\section*{Question}

A hot wafer lies face up on a heated susceptor, and argon at 10 kPa flows down onto it in axisymmetric stagnation flow. The gas carries silicon spheres of diameter 50 nm. Thermophoresis pushes the spheres away from the hot surface, so a layer free of particles should form above the wafer. How thick is it?

My model has these assumed parameters:
\begin{itemize}
\item outer strain rate $a$ = 10 s$^{-1}$, meaning that far above the wafer the radial gas speed is $ar$;
\item kinematic viscosity $\nu$ = 7 cm$^2$/s, taken as constant;
\item conductive heat flux $q$ = 2000 W/m$^2$, directed upward, at the edge of the layer;
\item gas temperature $T_e$ = 750 K at that edge;
\item particle density $\rho_p$ = 2300 kg/m$^3$, with specular reflection of argon atoms from the spheres.
\end{itemize}

Near the wall the downward gas speed is $By^2$ with $B=s\,a^{3/2}\nu^{-1/2}$ and $s$ = 1.312. Can I set this equal to the upward particle speed and solve for $y$?

\section*{Answer}

The layer is 5.54 mm thick. The quadratic law gives 5.05 mm, which is too thin, because it leaves out the cubic term of the gas speed, which weakens the downflow.

\subsection*{Premises and the upward drift}

Height $y$ is measured upward from the wafer, and $w(y)$ is the downward gas speed. The flow is steady, laminar and of constant density, without buoyancy. Particles follow the gas apart from their drift; their inertia and diffusion are left out.

With argon atoms of mass $m$ = 39.95 amu, the mean thermal speed is $\bar c=(8k_BT_e/\pi m)^{1/2}$, and the mean free path, defined by $\lambda=2\nu/\bar c$, is 44.4 particle diameters. The free-molecular laws therefore apply. For specular reflection in a monatomic gas, Waldmann's thermophoretic speed is
\begin{equation}
v_{th}=\frac{q}{5p}.
\end{equation}
The settling speed $v_s$ follows from equating the weight of a sphere of radius $R$ to its free-molecular drag, $\frac{4\pi}{3}R^2\rho\bar c\,v_s$, where $\rho=pm/(k_BT_e)$ is the gas density:
\begin{equation}
v_s=\frac{\rho_pRg}{\rho\bar c}.
\end{equation}
With $g$ = 9.81 m/s$^2$, these give $v_{th}$ = 40 mm/s and $v_s$ = 0.0140 mm/s. The upward drift is $v=v_{th}-v_s$. It is taken as uniform over the heights compared below.

\subsection*{An attempt that is wrong}

\textbf{Wrong from here to the end of this subsection.} At the edge of the layer the particle has no vertical speed, so $w(y^*)=v$. Insert the near-wall gas speed:
\begin{equation}
B\,{y^*}^2=v .
\end{equation}
Hence
\begin{equation}
y^*_{\rm wrong}=\left(\frac{v_{th}-v_s}{B}\right)^{1/2},
\end{equation}
and the layer is 5.05 mm thick.

\subsection*{The symptom}

Let $\ell=(\nu/a)^{1/2}$, which is 8.37 mm here. As the boundary-layer thickness take the displacement thickness
\begin{equation}
\delta_1=\int_0^\infty\left(1-\frac{u_r}{ar}\right)dy ,
\end{equation}
where $u_r$ is the radial gas speed. The derivation below gives $\delta_1$ = 4.76 mm. The attempt used an expansion about the wall and returned a height of 1.06 $\delta_1$. The answer lies outside the region that its own premise requires.

\subsection*{The faulty line}

The condition $w(y^*)=v$ is sound. The fault is the next line, $B\,{y^*}^2=v$, which replaces the gas speed at $y^*$ by the first term of its wall expansion. To see what that term omits, write
\begin{equation}
\zeta=\frac{y}{\ell},\qquad u_r=ar\,\phi'(\zeta),\qquad w=2\sqrt{a\nu}\,\phi(\zeta).
\end{equation}
This form satisfies continuity. The radial momentum equation becomes Homann's equation,
\begin{equation}
\phi'''+2\phi\phi''-\phi'^2+1=0,
\end{equation}
with $\phi(0)=\phi'(0)=0$ and $\phi'(\infty)=1$. The constant $s$ is $\phi''(0)$. At the wall the equation demands $\phi'''(0)=-1$, whereas the quadratic $\phi=s\zeta^2/2$ has $\phi'''=0$. The missing cubic term weakens the downflow.

\subsection*{The mended derivation}

\textbf{Step 1: integrate the momentum equation once.} Differentiate Homann's equation. The terms in $\phi'\phi''$ cancel, leaving
\begin{equation}
\phi''''=-2\phi\,\phi'''.
\end{equation}
With the wall value $\phi'''(0)=-1$ this integrates to
\begin{equation}
\phi'''=-e^{-2\Phi},\qquad \Phi(\zeta)=\int_0^\zeta\phi(t)\,dt .
\end{equation}
So $\phi'''$ is negative. Since $\phi''$ vanishes far out, $\phi''$ is positive, and then $\phi'$ and $\phi$ are positive for $\zeta>0$.

\textbf{Step 2: bracket the gas speed.} Because $\Phi\ge0$, we have $-1\le\phi'''<0$. Three integrations from the wall give
\begin{equation}
\frac{s\zeta^2}{2}-\frac{\zeta^3}{6}\;\le\;\phi\;\le\;\frac{s\zeta^2}{2}.
\end{equation}
The right-hand bound gives $\Phi\le s\zeta^3/6$. Together with $e^{-x}\ge1-x$ this means $\phi'''\le-1+s\zeta^3/3$, and three more integrations sharpen the upper bound:
\begin{equation}
\phi\;\le\;\frac{s\zeta^2}{2}-\frac{\zeta^3}{6}+\frac{s\zeta^6}{360}.
\end{equation}

\textbf{Step 3: balance the speeds.} Define $V=v/\sqrt{a\nu}$, which is 0.478 here. The edge obeys $2\phi(\zeta^*)=V$. The lower bound on $\phi$ turns this into the cubic
\begin{equation}
s\zeta^2-\frac{\zeta^3}{3}=V ,
\end{equation}
whose smallest positive root $\zeta_c$ is an upper bound on $\zeta^*$. The sharpened upper bound on $\phi$ gives
\begin{equation}
s\zeta^2-\frac{\zeta^3}{3}+\frac{s\zeta^6}{180}=V ,
\end{equation}
whose smallest positive root is a lower bound on $\zeta^*$. In millimetres the two bounds are 5.536 and 5.533. They differ by 0.071 per cent, so I quote the cubic result, $y^*=\ell\zeta_c$.

The downward gas speed $w$ is plotted against height $y$ for the quadratic law and for the lower bound with the cubic term, at $a$ = 10 s$^{-1}$ and $\nu$ = 7 cm$^2$/s; the horizontal line is the upward drift $v$ = 40.0 mm/s, taken as uniform. The two curves merge at the wall and separate with height. The quadratic law therefore meets the drift line at 5.05 mm, and the curve with the cubic term meets it only at 5.54 mm.

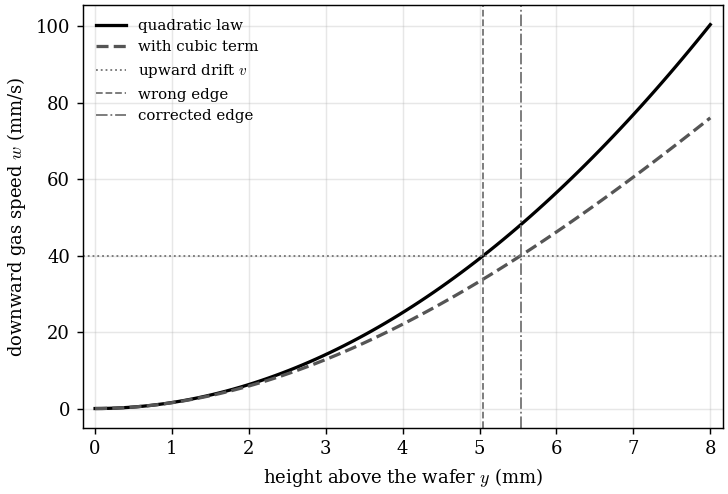

\textbf{Step 4: find the displacement thickness.} Set $\delta_1=D\ell$ and split the defining integral at $\zeta_1=3/2$. Since $1-\phi'$ is the integral of $\phi''$ from $\zeta$ outward,
\begin{equation}
D=\zeta_1-\phi(\zeta_1)+\frac12\int_{\zeta_1}^{\infty}(\zeta-\zeta_1)^2e^{-2\Phi}\,d\zeta .
\end{equation}
Below $\zeta_1$ I use the wall series
\begin{equation}
\Phi\simeq\frac{s\zeta^3}{6}-\frac{\zeta^4}{24}+\frac{2s\zeta^7}{7!}-\frac{2\zeta^8}{8!},
\end{equation}
and get $\phi(\zeta_1)$ by integrating $\phi'''=-e^{-2\Phi}$ three times. Above $\zeta_1$ I use the outer line $\phi\simeq\zeta-D$. Solving for $D$ gives 0.569.

The conditions $\phi''(\infty)=0$ and $\phi'(\infty)=1$ provide a check, since they require
\begin{equation}
\int_0^\infty e^{-2\Phi}d\zeta=s,\qquad \int_0^\infty\zeta e^{-2\Phi}d\zeta=1 .
\end{equation}
The same approximation to $\Phi$ returns 1.31 and 1.00 for these integrals.

\subsection*{Is the drift uniform enough?}

Let the gas temperature depend on $y$ alone, with constant thermal conductivity $k$ and an assumed Prandtl number Pr = 0.67. The steady energy equation then gives
\begin{equation}
q(\zeta)=q(\zeta^*)\,e^{-2{\rm Pr}\,[\Phi(\zeta)-\Phi(\zeta^*)]} .
\end{equation}
Between the wrong edge and the corrected one the flux, and with it $v_{th}$, falls by 1.7 per cent. That is smaller than the error under discussion. The corrected edge itself needs $q$ at that height alone, which is how $q$ was specified.

The flux also fixes the temperatures. For a monatomic gas $\rho c_p=5p/(2T_e)$, so $k=5p\nu/(2T_e{\rm Pr})$. Integrating $q/k$ down to the wafer and up to the incoming gas gives a wafer at 1090 K and argon arriving at 295 K.

Since $q$ decreases with height while $w$ increases, the net particle speed changes sign once. It is upward below $y^*$ and downward above. Particles arriving from above approach $y^*$ and are carried outward there by the radial flow, so the space beneath stays free of them.

\subsection*{Size of the error}

\begin{center}
\begin{tabular}{lc}
Quantity & Value (mm)\\
\hline
Displacement thickness $\delta_1$ & 4.76\\
Edge from the quadratic law (wrong) & 5.05\\
Edge from the cubic balance & 5.54\\
Shortfall of the quadratic law & 0.487\\
\end{tabular}
\end{center}

The wrong layer is too thin by 8.8 per cent of the corrected thickness. The sign follows from Step 2: the quadratic law overstates the downflow, so its balance is reached too close to the wafer. At the height it names, a particle still moves upward at no less than
\begin{equation}
\sqrt{a\nu}\left(\frac{\zeta_q^3}{3}-\frac{s\zeta_q^6}{180}\right),\qquad \zeta_q=\frac{y^*_{\rm wrong}}{\ell},
\end{equation}
which is 6.10 mm/s.

Inserting a small correction to $\zeta_q$ into the cubic balance shows when the short formula is recovered:
\begin{equation}
y^*=y^*_{\rm wrong}\left[1+\frac{y^*_{\rm wrong}}{6s\,\ell}+\dots\right].
\end{equation}
The relative correction vanishes as $y^*_{\rm wrong}/\ell\to0$. In that limit, with the edge deep inside the viscous layer, $y^*=[(v_{th}-v_s)/B]^{1/2}$ is the right leading-order result. For the wafer in question, use the cubic balance.